\section*{Average-density self-interaction correction for the lithium atom}

\subsection*{Problem}

A lithium atom has a fixed point nucleus of charge number $Z=3$ and the configuration $1s^2 2s$, with $N_\uparrow=2$ electrons of one spin and $N_\downarrow=1$ of the other. The treatment is nonrelativistic, the spins are collinear, and each occupied spin orbital holds one electron. Lengths are given in bohr, $a_0$, and energies in hartree, $E_h$, so that the Coulomb coupling is $\kappa=e^2/(4\pi\varepsilon_0)=E_h a_0$. Every potential below is a potential energy of an electron. For real functions $f$ and $g$ define
\begin{equation}
v_H[f](\mathbf r)=\kappa\int\frac{f(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad
(f|g)=\int f\,v_H[g]\,d^3r,\qquad
U[f]=\tfrac12(f|f).
\label{eq:coulomb}
\end{equation}
Orthonormal occupied orbitals $\varphi_{i\sigma}$ give the orbital densities $n_{i\sigma}=|\varphi_{i\sigma}|^2$, the spin densities $n_\sigma=\sum_i n_{i\sigma}$ and the total density $n=n_\uparrow+n_\downarrow$. A density-functional approximation assigns to them the energy
\begin{equation}
E^{\rm DFA}=T_s+\int v_{\rm ext}\,n\,d^3r+U[n]+E_{xc}[n_\uparrow,n_\downarrow],
\label{eq:dfa}
\end{equation}
where $T_s$ is the kinetic energy of the orbitals, $v_{\rm ext}=-Z\kappa/r$, and $E_{xc}$ is symmetric in its two arguments. The Perdew--Zunger (PZ) correction removes the Hartree and exchange-correlation energies that each orbital density would have on its own:
\begin{equation}
\Delta E^{\rm PZ}=-\sum_\sigma\sum_{i=1}^{N_\sigma}\bigl(U[n_{i\sigma}]+E_{xc}[n_{i\sigma},0]\bigr).
\label{eq:pz}
\end{equation}

For the numerical work, omit correlation and take exchange in the local spin-density approximation (LSDA),
\begin{equation}
E_{xc}[n_\uparrow,n_\downarrow]=\sum_\sigma E_x[n_\sigma],\qquad
E_x[\rho]=-\frac34\,\kappa\Bigl(\frac6\pi\Bigr)^{1/3}\int\rho^{4/3}\,d^3r ,
\label{eq:lsda}
\end{equation}
so that $E_x[\rho]$ is the exchange energy of a fully spin-polarized density $\rho$. Describe the atom by the model orbitals
\begin{equation}
\phi_1=A\,e^{-\alpha r},\qquad \phi_2=B\,(1-\gamma r)\,e^{-\beta r},
\label{eq:orbitals}
\end{equation}
with the assumed exponents $\alpha=2.7\,a_0^{-1}$ and $\beta=0.75\,a_0^{-1}$. The positive constants $A$, $B$ and $\gamma$ follow from orthonormality. Both spins occupy the $1s$ orbital $\phi_1$, and the second up-spin electron occupies the $2s$ orbital $\phi_2$. The orbitals are held fixed, and all numerical results belong to this model.

\begin{enumerate}
\item[(a)] Replace each orbital density in Eq.~\eqref{eq:pz} by the average $n_\sigma/N_\sigma$. Find the resulting average-density self-interaction correction (ADSIC), and show that it is invariant under unitary mixing of the occupied orbitals of each spin.
\item[(b)] Derive the corresponding potential. Specialize energy and potential to LSDA exchange, and find the behavior at large $r$.
\item[(c)] Evaluate the energy correction for each spin of the model atom.
\item[(d)] Compare the corrected exchange energy with the PZ and Fock values for the same orbitals.
\item[(e)] Tabulate the corrected exchange potentials at $r/a_0=0.5$, 1, 2, 5, 10 and 20.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The energy functional.}
The average $n_\sigma/N_\sigma$ integrates to one, as each orbital density does. After the replacement the $N_\sigma$ terms of a spin channel in Eq.~\eqref{eq:pz} are equal, and the correction becomes
\begin{equation}
\Delta E^{\rm AD}=\sum_\sigma\Delta E_\sigma
=-\sum_\sigma N_\sigma\left(U\!\left[\frac{n_\sigma}{N_\sigma}\right]+E_{xc}\!\left[\frac{n_\sigma}{N_\sigma},0\right]\right).
\label{eq:adsic}
\end{equation}
The sum runs over the channels with $N_\sigma\ge1$, and the corrected total energy is $E^{\rm AD}=E^{\rm DFA}+\Delta E^{\rm AD}$.

Let $\varphi'_{i\sigma}=\sum_j W_{ij}\varphi_{j\sigma}$, with $W$ a unitary $N_\sigma\times N_\sigma$ matrix. Then
\begin{equation}
n'_\sigma=\sum_{j,k}\Bigl(\sum_i W_{ij}^*W_{ik}\Bigr)\varphi_{j\sigma}^*\varphi_{k\sigma}
=\sum_j|\varphi_{j\sigma}|^2=n_\sigma .
\label{eq:invariance}
\end{equation}
Equation~\eqref{eq:adsic} depends on the orbitals through $n_\sigma$ and their number $N_\sigma$, so it is unchanged. The same step applied to $\sum_i|\nabla\varphi_{i\sigma}|^2$ shows that $T_s$ is unchanged. Hence $E^{\rm AD}$ is unitarily invariant.

\paragraph{(b) The potential.}
Vary $n_\sigma$ at fixed $N_\sigma$, and write $v_{xc}[\rho,0]=\delta E_{xc}[\rho,0]/\delta\rho$. Since $\delta U[\rho]/\delta\rho=v_H[\rho]$, the chain rule gives
\begin{equation}
\delta\Delta E_\sigma=-N_\sigma\int\left(v_H\!\left[\frac{n_\sigma}{N_\sigma}\right]+v_{xc}\!\left[\frac{n_\sigma}{N_\sigma},0\right]\right)\frac{\delta n_\sigma}{N_\sigma}\,d^3r .
\end{equation}
The prefactor $N_\sigma$ cancels the factor $1/N_\sigma$ from the variation of the argument. Because $v_H$ is linear in the density, the correction to the potential is
\begin{equation}
\Delta v_\sigma=-\frac{v_H[n_\sigma]}{N_\sigma}-v_{xc}\!\left[\frac{n_\sigma}{N_\sigma},0\right].
\label{eq:dv}
\end{equation}
Variations with $\int\delta n_\sigma\,d^3r=0$ leave an additive constant free, which we set to zero. All orbitals of spin $\sigma$ thus share one Hamiltonian with a local, multiplicative potential:
\begin{equation}
h_\sigma=-\frac{\hbar^2}{2m_e}\nabla^2+v_{s\sigma},\qquad
v_{s\sigma}=v_{\rm ext}+v_H[n]+\frac{\delta E_{xc}}{\delta n_\sigma}+\Delta v_\sigma .
\label{eq:ks}
\end{equation}
Making $E^{\rm AD}$ stationary with orthonormal orbitals gives $h_\sigma\varphi_{i\sigma}=\sum_j\lambda_{ji}\varphi_{j\sigma}$, where $\lambda_{ji}=\langle\varphi_{j\sigma}|h_\sigma|\varphi_{i\sigma}\rangle$ is Hermitian. A unitary mixing diagonalizes $\lambda$ without changing $E^{\rm AD}$ or $h_\sigma$, so the stationarity conditions reduce to one eigenvalue equation for each spin.

For LSDA exchange, Eqs.~\eqref{eq:coulomb} and \eqref{eq:lsda} give the scaling relations $U[\rho/N]=N^{-2}U[\rho]$ and $E_x[\rho/N]=N^{-4/3}E_x[\rho]$. Equation~\eqref{eq:adsic} then reads, for each spin,
\begin{equation}
\Delta E_\sigma=-\frac{U[n_\sigma]}{N_\sigma}-N_\sigma^{-1/3}E_x[n_\sigma].
\label{eq:dEx}
\end{equation}
The first term is negative and the second positive, and their sum obeys
\begin{equation}
\Delta E_\sigma<0\quad\Longleftrightarrow\quad \frac{|E_x[n_\sigma]|}{U[n_\sigma]}<N_\sigma^{-2/3}.
\label{eq:sign}
\end{equation}
The derivative of $E_x[\rho]$ is $v_x[\rho]=-\kappa(6\rho/\pi)^{1/3}$, which scales as $v_x[\rho/N]=N^{-1/3}v_x[\rho]$. Equation~\eqref{eq:dv} becomes
\begin{equation}
\Delta v_\sigma=-\frac{v_H[n_\sigma]}{N_\sigma}-N_\sigma^{-1/3}\,v_x[n_\sigma],
\label{eq:dvx}
\end{equation}
and adding the uncorrected $v_x[n_\sigma]$ gives the corrected exchange potential
\begin{equation}
v^{\rm AD}_{x\sigma}=-\frac{v_H[n_\sigma]}{N_\sigma}+\bigl(1-N_\sigma^{-1/3}\bigr)\,v_x[n_\sigma].
\label{eq:vad}
\end{equation}

For a spherical density, the shell theorem gives
\begin{equation}
v_H[n_\sigma](r)=\frac{\kappa N_\sigma}{r}-4\pi\kappa\int_r^\infty n_\sigma(s)\,s\Bigl(\frac sr-1\Bigr)ds .
\end{equation}
If $n_\sigma$ decays exponentially, so do this integral and $v_x[n_\sigma]$. The factor $N_\sigma$ in the remaining Coulomb term cancels the divisor in Eq.~\eqref{eq:vad}, and for every $N_\sigma\ge1$
\begin{equation}
v^{\rm AD}_{x\sigma}(r)\simeq-\frac{\kappa}{r}\qquad(r\to\infty).
\label{eq:tail}
\end{equation}

\paragraph{(c) Energy correction of the model atom.}
The overlap of the two orbitals is proportional to $2/(\alpha+\beta)^3-6\gamma/(\alpha+\beta)^4$. Setting it to zero and normalizing the orbitals gives
\begin{equation}
\gamma=\frac{\alpha+\beta}{3},\qquad A^2=\frac{\alpha^3}{\pi},\qquad
B^2=\frac{\beta^5}{\pi D},\qquad D=\beta^2-3\beta\gamma+3\gamma^2 .
\end{equation}
The values are $\gamma=1.15\,a_0^{-1}$, $D=1.9425\,a_0^{-2}$, $A^2=6.265\,a_0^{-3}$ and $B^2=0.03889\,a_0^{-3}$. With $\rho_i=\phi_i^2$, the spin densities are $n_\uparrow=\rho_1+\rho_2$ and $n_\downarrow=\rho_1$.

For a spherical source $f$, Poisson's equation is $(r\,v_H[f])''=-4\pi\kappa\,rf$. The product $r\,v_H[f]$ vanishes at the origin and tends to $\kappa\int f\,d^3r$ at infinity. Inserting a constant plus a polynomial times the exponential of the source, and matching powers of $r$, gives
\begin{align}
v_H[\rho_1]&=\frac{\kappa}{r}\Bigl[1-(1+\alpha r)\,e^{-2\alpha r}\Bigr],\label{eq:v1}\\
v_H[\rho_2]&=\frac{\kappa}{r}\Bigl[1-(1+p_1r+p_2r^2+p_3r^3)\,e^{-2\beta r}\Bigr],\label{eq:v2}
\end{align}
with
\begin{equation}
p_1=\frac{\beta\,(\beta^2-4\beta\gamma+\frac92\gamma^2)}{D},\qquad
p_2=\frac{\beta^2\gamma\,(3\gamma-2\beta)}{D},\qquad
p_3=\frac{\beta^3\gamma^2}{D}.
\end{equation}
The Coulomb integrals $J_{ij}=(\rho_i|\rho_j)=4\pi\int_0^\infty r^2\rho_i\,v_H[\rho_j]\,dr$ are now one-dimensional. Evaluating the first in closed form and the other two by quadrature,
\begin{equation}
J_{11}=\tfrac58\kappa\alpha=1.6875\,E_h,\qquad
J_{12}=0.3093\,E_h,\qquad
J_{22}=0.2360\,E_h .
\end{equation}
The Hartree energies of the two spin densities are therefore
\begin{align}
U[n_\downarrow]&=\tfrac12J_{11}=0.8438\,E_h,\\
U[n_\uparrow]&=\tfrac12(J_{11}+J_{22})+J_{12}=1.2710\,E_h .
\end{align}
For the $1s$ density, $\int\rho_1^{4/3}d^3r=\bigl(\frac34\bigr)^3\pi^{-1/3}\alpha$, so that
\begin{equation}
E_x[n_\downarrow]=E_x[\rho_1]=-\Bigl(\frac34\Bigr)^4\Bigl(\frac{6}{\pi^2}\Bigr)^{1/3}\kappa\alpha=-0.7237\,E_h .
\end{equation}
Radial quadrature of Eq.~\eqref{eq:lsda} gives $E_x[\rho_2]=-0.1031\,E_h$ and $E_x[n_\uparrow]=-0.8353\,E_h$.

Each channel enters Eq.~\eqref{eq:dEx} with its own electron count:
\begin{align}
\Delta E_\downarrow&=-U[n_\downarrow]-E_x[n_\downarrow]
=(-0.8438+0.7237)\,E_h=-0.1200\,E_h,\\
\Delta E_\uparrow&=-\tfrac12U[n_\uparrow]-2^{-1/3}E_x[n_\uparrow]
=(-0.6355+0.6630)\,E_h=+0.0274\,E_h .
\end{align}
The total correction is
\begin{equation}
\Delta E^{\rm AD}=-0.0926\,E_h=-2.52\ \mathrm{eV}.
\end{equation}
The two contributions have opposite signs, in agreement with Eq.~\eqref{eq:sign}. For the down spin the ratio $|E_x|/U$ is $0.858$, below the threshold $1$. For the up spin it is $0.657$, above the threshold $2^{-2/3}=0.630$.

\paragraph{(d) Comparison with the PZ and Fock energies.}
For real orbitals the Fock exchange energy is
\begin{equation}
E_x^{\rm F}=-\frac12\sum_\sigma\sum_{i,j}(\varphi_{i\sigma}\varphi_{j\sigma}|\varphi_{i\sigma}\varphi_{j\sigma})
=-\bigl[\tfrac12(J_{11}+J_{22})+K\bigr]-\tfrac12J_{11},
\label{eq:fock}
\end{equation}
where the two terms belong to the up and down spins and $K=(\phi_1\phi_2|\phi_1\phi_2)$. The source $\phi_1\phi_2=AB(1-\gamma r)e^{-3\gamma r}$ integrates to zero. Poisson's equation and one further radial integration give
\begin{equation}
v_H[\phi_1\phi_2]=\frac{4\pi\kappa AB}{27\gamma^2}(1+3\gamma r)\,e^{-3\gamma r},\qquad
K=\frac{4\kappa\,\alpha^3\beta^5}{3^6\,D\gamma^5}=0.00656\,E_h .
\end{equation}
Equation~\eqref{eq:pz}, evaluated with the $1s$ and $2s$ orbitals, gives
\begin{equation}
\Delta E^{\rm PZ}=-2\bigl(\tfrac12J_{11}+E_x[\rho_1]\bigr)-\bigl(\tfrac12J_{22}+E_x[\rho_2]\bigr)=-0.2550\,E_h .
\end{equation}
With fixed orbitals, the first three terms of Eq.~\eqref{eq:dfa} are common to all the schemes. We therefore compare their exchange energies, counting each self-interaction correction as part of exchange.

\begin{center}
\begin{tabular}{lcccc}
\hline
Scheme & Up spin ($E_h$) & Down spin ($E_h$) & Total ($E_h$) & Total minus Fock ($E_h$)\\
\hline
LSDA & $-0.8353$ & $-0.7237$ & $-1.5590$ & $0.2531$\\
LSDA + ADSIC & $-0.8078$ & $-0.8438$ & $-1.6516$ & $0.1605$\\
LSDA + PZ ($1s$, $2s$) & $-0.9703$ & $-0.8438$ & $-1.8140$ & $-0.0020$\\
Fock & $-0.9683$ & $-0.8438$ & $-1.8121$ & $0$\\
\hline
\end{tabular}
\end{center}

For $N_\downarrow=1$ the average density is the orbital density itself, so ADSIC and PZ coincide and both give the Fock value $-\frac12J_{11}$. In the up-spin channel ADSIC moves the energy away from the Fock value. In total it removes $37\%$ of the difference between the LSDA and Fock energies of the model, and the PZ total lies closer to the Fock total.

The difference between the two corrections comes from the up-spin channel. Subtracting Eq.~\eqref{eq:pz} from Eq.~\eqref{eq:adsic} and using the quadratic form of $U$,
\begin{equation}
\Delta E^{\rm AD}-\Delta E^{\rm PZ}
=\tfrac12U[\rho_1-\rho_2]+\Bigl(E_x[\rho_1]+E_x[\rho_2]-2E_x\bigl[\tfrac12(\rho_1+\rho_2)\bigr]\Bigr).
\label{eq:difference}
\end{equation}
The first term is nonnegative, because $U[f]=(8\pi\kappa)^{-1}\int|\nabla v_H[f]|^2d^3r$. The second is nonpositive, because $\rho^{4/3}$ is convex. Both vanish for equal orbital densities. Here the first is $\tfrac14(J_{11}+J_{22})-\tfrac12J_{12}=0.3262\,E_h$ and the second is $-0.1638\,E_h$, which leaves $0.1624\,E_h$. Averaging over the $1s$ and $2s$ densities thus reduces the subtracted Hartree energy by more than it reduces the magnitude of the subtracted exchange energy.

The same number measures a change of the PZ energy under unitary mixing. Since $\phi_1$ and $\phi_2$ are real, the orthonormal combinations
\begin{equation}
\phi_\pm=\frac{\phi_1\pm i\phi_2}{\sqrt2}\qquad\text{have}\qquad
|\phi_\pm|^2=\frac{\rho_1+\rho_2}{2}=\frac{n_\uparrow}{2}.
\end{equation}
With $\phi_\pm$ as the up-spin orbitals, Eq.~\eqref{eq:pz} equals Eq.~\eqref{eq:adsic}. This mixing raises the PZ energy by $4.42$ eV, while the spin densities and the ADSIC energy stay the same.

\paragraph{(e) Potentials of the model atom.}
Equation~\eqref{eq:vad} gives
\begin{align}
v^{\rm AD}_{x\uparrow}&=-\tfrac12\bigl(v_H[\rho_1]+v_H[\rho_2]\bigr)-\bigl(1-2^{-1/3}\bigr)\,\kappa\Bigl(\frac{6n_\uparrow}{\pi}\Bigr)^{1/3},\label{eq:vup}\\
v^{\rm AD}_{x\downarrow}&=-v_H[\rho_1].\label{eq:vdn}
\end{align}
At $r=2\,a_0$, for example, $n_\uparrow=0.00340\,a_0^{-3}$ and $v_x[n_\uparrow]=-0.18656\,E_h$, while Eqs.~\eqref{eq:v1} and \eqref{eq:v2} give $v_H[n_\uparrow]=0.79429\,E_h$. Hence
\begin{equation}
v^{\rm AD}_{x\uparrow}=\bigl(-0.39714-0.2063\times0.18656\bigr)\,E_h=-0.43563\,E_h .
\end{equation}
The other radii are treated in the same way.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ ($a_0$) & $v_x[n_\uparrow]$ ($E_h$) & $v^{\rm AD}_{x\uparrow}$ ($E_h$) & $v^{\rm AD}_{x\downarrow}$ ($E_h$) & $-\kappa/r$ ($E_h$)\\
\hline
0.5 & $-0.93236$ & $-1.18902$ & $-1.68413$ & $-2.00000$\\
1 & $-0.37895$ & $-0.72179$ & $-0.98329$ & $-1.00000$\\
2 & $-0.18656$ & $-0.43563$ & $-0.49993$ & $-0.50000$\\
5 & $-0.09750$ & $-0.21685$ & $-0.20000$ & $-0.20000$\\
10 & $-0.01358$ & $-0.10280$ & $-0.10000$ & $-0.10000$\\
20 & $-0.00015$ & $-0.05003$ & $-0.05000$ & $-0.05000$\\
\hline
\end{tabular}
\end{center}

Since $\beta<\alpha$, the $2s$ density dominates $n_\uparrow$ at large $r$, and the uncorrected potential $v_x[n_\uparrow]$ falls off as $r^{2/3}e^{-2\beta r/3}$. At $r=20\,a_0$ its ratio to $-\kappa/r$ is $0.0030$, whereas the ratio for the corrected up-spin potential is $1.0006$. Both corrected potentials approach the tail of Eq.~\eqref{eq:tail}, although the two spin counts differ.

The approach to this tail is shown in the figure, where the three exchange potentials of the table are divided by $-\kappa/r$, for the fixed orbitals with $\alpha=2.7\,a_0^{-1}$ and $\beta=0.75\,a_0^{-1}$. The uncorrected up-spin ratio falls toward zero outside the $2s$ shell, while the corrected down-spin ratio rises steadily to one. The corrected up-spin ratio overshoots and returns to one from above, because the term $(1-2^{-1/3})\,v_x[n_\uparrow]$ in Eq.~\eqref{eq:vup} decays more slowly than the exponential part of the Hartree term.

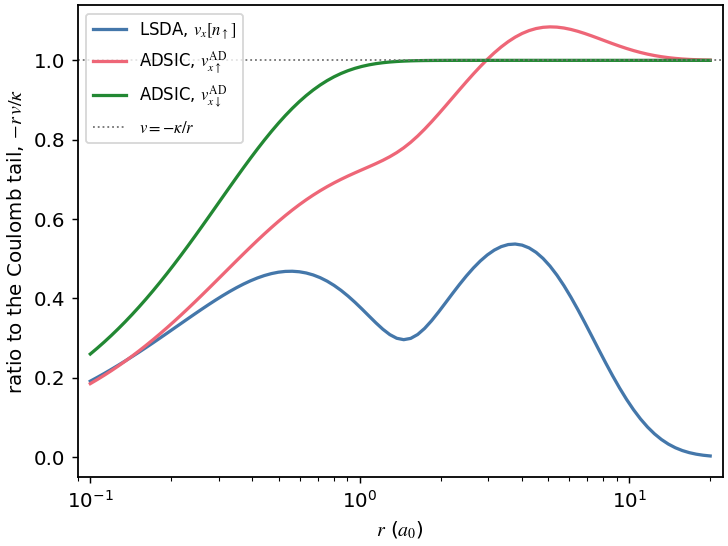

Inserting Eq.~\eqref{eq:vdn} into Eq.~\eqref{eq:ks} gives $v_{s\downarrow}=-Z\kappa/r+v_H[n_\uparrow]$: the down-spin electron moves in the field of the nucleus and of the two up-spin electrons, with no contribution from its own density. For either spin, the full potential at large distance is
\begin{equation}
v_{s\sigma}(r)\simeq\frac{\kappa\,(-Z+N_\uparrow+N_\downarrow-1)}{r}=-\frac{\kappa}{r},
\end{equation}
which is the Coulomb attraction between the distant electron and the remaining $\mathrm{Li}^+$ ion.